Quantum threshold shift of an undoped double-gate silicon film

Problem
A symmetric double-gate transistor has an undoped (100) silicon film of thickness t = 3 nm at T = 300 K. Its threshold voltage V_T is the gate voltage at which the electron sheet density reaches n_T = 10¹¹ cm⁻². Find the shift ΔV_T = V_T(quantum) − V_T(classical).

Model data: assumed effective masses m_l = 0.92 m₀ and m_t = 0.19 m₀, with m₀ the free-electron mass; hard walls at both film faces; flat potential across the film; Boltzmann occupation. The relative permittivity is taken as the bulk value, ε_r = 11.7 (compiled value, Ioffe Institute). The elementary charge q is positive, and energies E_j are measured from the conduction-band edge E_C.

Result
ΔV_T = (kT/q) ln[N_c t / S], S = Σ_j g_j m_dj kT exp(−E_j/kT)/(πħ²)

Here g_j counts valleys, m_dj is the in-plane density-of-states mass, and spin is included in the prefactor. For this model film, ΔV_T = 63.1 mV.

Solution
1. Gate voltage. At equal sheet density, Gauss's law gives equal oxide fields, hence equal oxide voltage drops. ΔV_T is therefore the extra film potential needed to restore the density n_T. Raising the potential by ΔV_T lowers E_C by qΔV_T.

2. Classical density. Integrating the Boltzmann factor over three wavevector components, with two spins and six valleys, gives n = N_c t exp[(E_F − E_C)/kT], where E_F is the Fermi level and
N_c = 12 (m_l m_t²)^(1/2) [kT/(2πħ²)]^(3/2) = 2.74 × 10¹⁹ cm⁻³.
Thus N_c t = 8.23 × 10¹² cm⁻².

3. Quantum density. Hard walls give E = π²ħ²n²/(2m_z t²), n = 1, 2, …, with m_z the mass along the film normal. Integrating over the two in-plane wavevector components gives n = S exp[(E_F − E_C)/kT]. The two ladders are:

• g = 2, m_z = m_l, m_d = m_t: first level 45.4 meV, contribution to S 7.12 × 10¹¹ cm⁻².
• g = 4, m_z = m_t, m_d = (m_l m_t)^(1/2): first level 220 meV, contribution to S 3.65 × 10⁹ cm⁻².

Their sum is S = 7.16 × 10¹¹ cm⁻².

4. Shift. Equal densities require S exp(qΔV_T/kT) = N_c t, which proves the formula. With kT/q = 25.9 mV,
ΔV_T = 25.9 mV × ln(11.5) = 63.1 mV.

5. Thin-film limit. Level spacings scale as 1/t², so as t → 0 the lowest subband alone determines S:
ΔV_T → E₁/q + (kT/q) ln[πħ²N_c t/(2m_t kT)].
At 3 nm this expression gives 45.4 mV + 18.0 mV = 63.4 mV.

The two curves merge in the thinnest films, but as t grows the full shift keeps falling while the thin-film expression levels off well above it, because it omits the higher subbands. Plotted is ΔV_T against film thickness, from the full sum S and from the lowest subband alone, with T = 300 K and the effective masses held fixed.

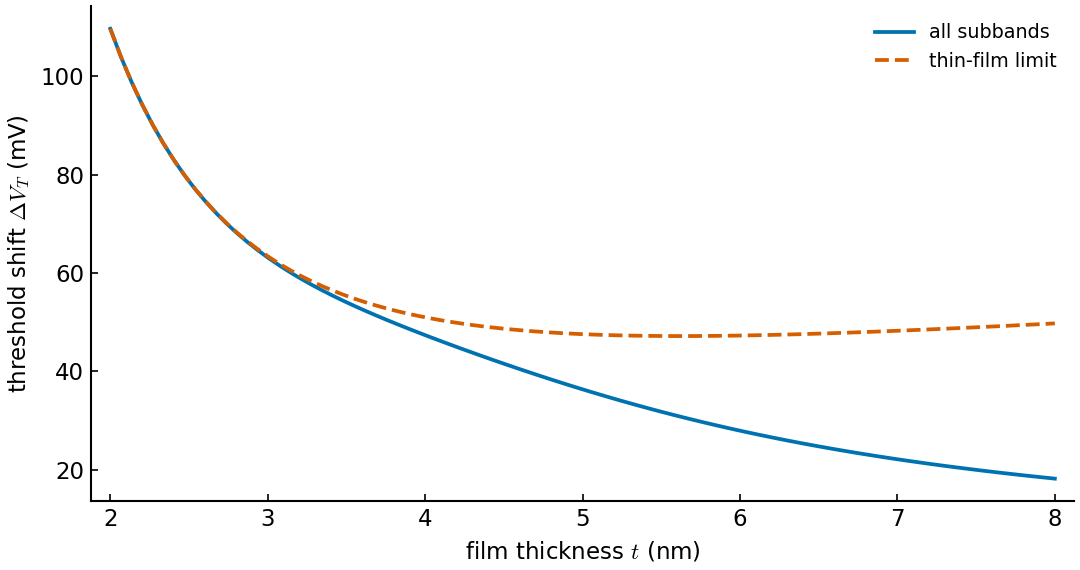

6. Premises. The field in the film is zero at midplane and at most qn_T/(2ε_rε₀) in magnitude. The potential therefore varies by at most δ = qn_T t/(4ε_rε₀) = 1.16 mV. This raises the surface potential required in each calculation by between 0 and δ, so it changes ΔV_T by at most δ. The largest Boltzmann factor at n_T is 0.024 in the quantum film and 0.012 in the classical one. Since exp(−x) exceeds 1/(exp(x) + 1) by the fraction exp(−x), these factors bound the relative excess of the Boltzmann densities over the Fermi–Dirac densities at the same E_F.